# Appendix: The conservation of crystal momentum in the infinite conductivity

A bulk crystal whose phonons collide only by normal processes has no finite thermal conductivity. This appendix examines the premise that every collision conserves the total wave vector. Without it the thermal resistivity $W=1/\kappa$ can be nonzero. Its first term is linear in the resistive collisions, and it is derived below and evaluated for a model of sapphire at 30 K.

## Conventions

A mode $\lambda=(\mathbf q,s)$ has frequency $\omega$, group velocity $\mathbf v$ and equilibrium occupation $n^0=1/(e^{\hbar\omega/k_BT}-1)$. With $w=n^0(n^0+1)$, the disturbed occupation is written

$$n=n^0+w\,\Phi .$$

The inner product is the plain sum per crystal volume $V$,

$$(\Phi,\Psi)=\frac1V\sum_\lambda \Phi_\lambda\Psi_\lambda ,$$

and the collisions change the occupation at the rate $-A\Phi$. For a temperature gradient along the axis $a$, put $\Phi=-F\,\partial_aT$. The steady, linearised Peierls-Boltzmann equation is then

$$AF=X,\qquad X=v_a\frac{\partial n^0}{\partial T}=\frac{\hbar\omega}{k_BT^2}\,w\,v_a .$$

Inserting $\Phi$ into the heat flux $V^{-1}\sum\hbar\omega\, v_a w\Phi$ gives

$$\kappa=k_BT^2\,(X,F).$$

## Where the assumption enters

Consider a process $1+2\leftrightarrow3$ with $\omega_1+\omega_2=\omega_3$. Its net rate is proportional to $n_1n_2(1+n_3)-(1+n_1)(1+n_2)n_3$. To first order in $\Phi$ this difference equals

$$n_1^0n_2^0(1+n_3^0)\,(\Phi_1+\Phi_2-\Phi_3).$$

For elastic scattering $\lambda\leftrightarrow\lambda'$ by a defect, the net rate is likewise proportional to $\Phi_\lambda-\Phi_{\lambda'}$. Let $\Gamma_p$ be the equilibrium rate of process $p$ and $\Delta_p\Phi$ the corresponding difference. Counting each process once,

$$(\Phi,A\Phi)=\frac1V\sum_p\Gamma_p\,(\Delta_p\Phi)^2\ \ge 0 .$$

Thus $A$ is symmetric, and $A\Phi=0$ holds exactly when $\Delta_p\Phi=0$ for every process with $\Gamma_p>0$. Energy conservation makes $\omega$ such an invariant. The component $q_a$ is one if all processes are normal.

If $F$ solves the equation and the sums converge, symmetry requires

$$(q_a,X)=(q_a,AF)=(Aq_a,F).$$

The assumption enters in the last expression: it sets $Aq_a=0$, so that solvability demands $(q_a,X)=0$.

The invariant $\omega$ causes no conflict. Since $\omega(-\mathbf q)=\omega(\mathbf q)$, the velocity is odd in $\mathbf q$ and $(X,\omega)=0$. For isotropic Debye branches, however, the angular average of $v_aq_a$ is $\omega/3$, and hence

$$(X,q_a)=\frac1{3V}\sum_\lambda\omega\,\frac{\partial n^0}{\partial T}=\frac{C}{3\hbar},$$

where $C$ is the total phonon heat capacity per volume. This is positive, so no steady solution exists when $Aq_a=0$.

## The first correction

Now let $A=N+\epsilon R$. The normal part obeys $Nq_a=0$, while $R$ contains the umklapp and defect processes. The parameter $\epsilon$ counts orders and is set to 1 at the end. The premises are as follows:

- The collision rates are unchanged when all wave vectors are reversed, so $F$ is odd.
- The odd null functions of $N$ are spanned by the three components of $\mathbf q$.
- The axis $a$ is chosen so that $(X,q_b)=0$ and $(q_a,Rq_b)=0$ for $b\ne a$.
- $(q_a,Rq_a)>0$, and the expansion below exists with convergent sums.

Insert

$$F=\frac{F_{-1}}{\epsilon}+F_0+\dots$$

At order $\epsilon^{-1}$ the equation is $NF_{-1}=0$. At order $\epsilon^0$ it is

$$NF_0=X-RF_{-1}.$$

Taking the inner product with each component of $\mathbf q$ removes the left side. With the stated choice of axis and a positive definite $R$ on the span of these components, the result is $F_{-1}=c\,q_a$ with

$$c=\frac{(X,q_a)}{(q_a,Rq_a)} .$$

The leading conductivity is therefore $k_BT^2(X,q_a)^2/(q_a,Rq_a)$ at $\epsilon=1$, and its reciprocal is the first correction to zero resistivity:

$$\boxed{W_1=\frac{(q_a,Rq_a)}{k_BT^2\,(X,q_a)^2}}$$

The quadratic form shows what each process contributes. An umklapp process changes the sum of wave vectors by a reciprocal lattice vector $\mathbf G$, and a defect changes $\mathbf q$ to $\mathbf q'$. Therefore

$$(q_a,Rq_a)=\frac1V\left[\sum_{\text{umklapp}}\Gamma_p\,G_a^2+\sum_{\text{defect}}\Gamma_p\,(q_a-q_a')^2\right].$$

To this order the resistivities of the two mechanisms add. Normal processes do not appear in $W_1$, although they fix the form $F_{-1}\propto q_a$.

The sign of the remainder also follows. For a solution $F$ at $\epsilon=1$, the Cauchy-Schwarz inequality for the nonnegative form of $A$ gives

$$(X,q_a)^2=(F,Aq_a)^2\le(F,AF)(q_a,Aq_a)=(X,F)(q_a,Rq_a).$$

Hence $\kappa\ge1/W_1$, or $W\le W_1$: the first correction is an upper bound on the resistivity.

## Evaluation for Debye branches

Take three isotropic branches with one speed $v$. Then $\omega=vq$ and

$$X=\frac{\hbar v^2}{k_BT^2}\,w\,q_a .$$

In this case the driving term is $w$ times the invariant itself. Let the resistive processes be elastic defect scattering whose rate between two modes depends on their common frequency alone. The mixed term $q_aq_a'$ then sums to zero, leaving

$$(q_a,Rq_a)=\frac1V\sum_\lambda w\,r(\omega)\,q_a^2 ,$$

where $r(\omega)$ is the total rate at which defects scatter a mode. With $x=\hbar\omega/k_BT$, define the average

$$\langle g\rangle=\frac{\displaystyle\int_0^\infty g\,\frac{x^4e^x}{(e^x-1)^2}\,dx}{\displaystyle\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx}.$$

The upper limit has been moved from the Debye cutoff to infinity. The boxed formula becomes

$$W_1=\frac{3\langle r\rangle}{Cv^2},\qquad C=\frac{2\pi^2}{5}\,k_B\left(\frac{k_BT}{\hbar v}\right)^3 .$$

For a Rayleigh law $r=r_D(\hbar\omega/k_B\theta)^4$, where $\theta$ is the Debye temperature, the average is a ratio of two integrals of the form

$$\int_0^\infty \frac{x^m e^x}{(e^x-1)^2}\,dx=m!\,\zeta(m).$$

For $m=8$ and $m=4$ the ratio is $16\pi^4$, so

$$\langle r\rangle=r_D\left(\frac{2\pi T}{\theta}\right)^4,\qquad
W_1=\frac{120\pi^2\hbar^3v\,r_D\,T}{k_B^4\theta^4}.$$

For fixed $r_D$, $v$ and $\theta$, the first correction is proportional to $T$.

## Size in the sapphire model at 30 K

The Debye temperature of corundum is 1047 K (compiled value, Wikipedia, temperature not stated). The speed $v$ = 7000 m/s and the defect rate $r_D$ = 2 × 10¹⁰ s⁻¹ at the Debye frequency are assumed. Umklapp processes are left out of this model, so the result is its defect resistivity alone.

| Quantity | Value |
|---|---|
| Heat capacity $C$ | 9630 J/(m³ K) |
| Averaged defect rate $\langle r\rangle$ | 2.10 × 10⁷ s⁻¹ |
| First correction $W_1$ | 1.34 × 10⁻⁴ m K/W |
| Corresponding conductivity $1/W_1$ | 7480 W/(m K) |

A given heat flux of 10⁵ W/m² would require no temperature gradient at zero resistivity. With the first correction it requires 13.4 K/m.

## The next term in the same model

The remainder can be found once the normal collisions are specified. Let them relax a disturbance at a constant rate $\nu$ towards the multiple of $q_a$ with the same crystal momentum. On functions $q_a\varphi(\omega)$ this means

$$N(q_a\varphi)=w\,\nu\,q_a\,(\varphi-\langle\varphi\rangle),$$

which vanishes for constant $\varphi$, as it must. Put $F=(\hbar v^2/k_BT^2)\,q_a\varphi$. The transport equation reduces to

$$\nu(\varphi-\langle\varphi\rangle)+r\varphi=1 .$$

Solving for $\varphi$ and averaging gives

$$\kappa=\frac{Cv^2}{3}\langle\varphi\rangle,\qquad
\langle\varphi\rangle=\frac{\langle 1/(\nu+r)\rangle}{\langle r/(\nu+r)\rangle}.$$

Expanding both averages in $1/\nu$ yields

$$\kappa W_1=1+\frac{\langle r^2\rangle-\langle r\rangle^2}{\nu\langle r\rangle}+\dots$$

The added term is a variance divided by positive rates, so it is nonnegative, in agreement with the bound.

For an assumed $\nu$ = 10¹⁰ s⁻¹, the ratio $\langle r\rangle/\nu$ is 0.00210. The added term raises the conductivity by 1.39 percent above $1/W_1$, while the unexpanded formula gives 1.33 percent. Since $\kappa W_1=W_1/W$, the first correction exceeds the full resistivity of this model by the latter percentage.

How fast must the normal collisions be for the first correction to suffice? The figure shows $\kappa W_1$ against $\nu$ from the unexpanded formula and from its expansion to order $1/\nu$, with $T$ = 30 K, $\theta$ = 1047 K and $r_D$ = 2 × 10¹⁰ s⁻¹ held fixed. Both curves approach 1 as $\nu$ grows; towards slower normal collisions the conductivity rises increasingly above $1/W_1$, and the expansion overestimates this rise.

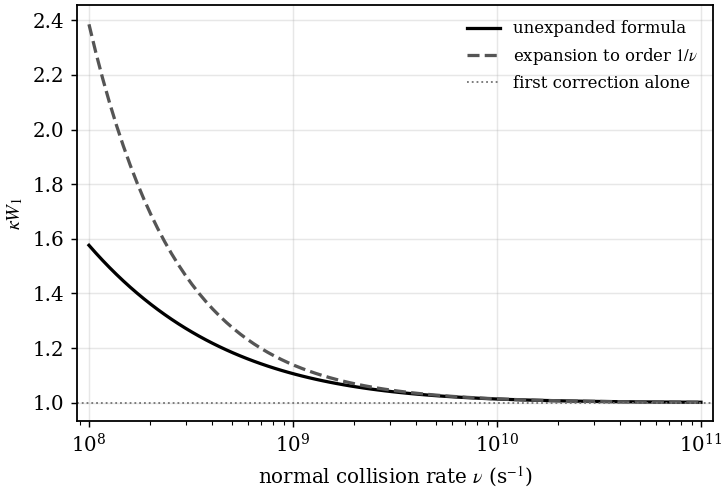

If $\nu$ is set to zero at fixed $r$, then $\langle\varphi\rangle=\langle1/r\rangle$. At small $x$ the weight in this average behaves as $x^2$ and $1/r$ as $x^{-4}$, so the integral diverges at long wavelengths. At fixed $\nu>0$ the defects make the conductivity finite. As $r_D$ then tends to zero, $W_1$ vanishes linearly and the infinite conductivity returns.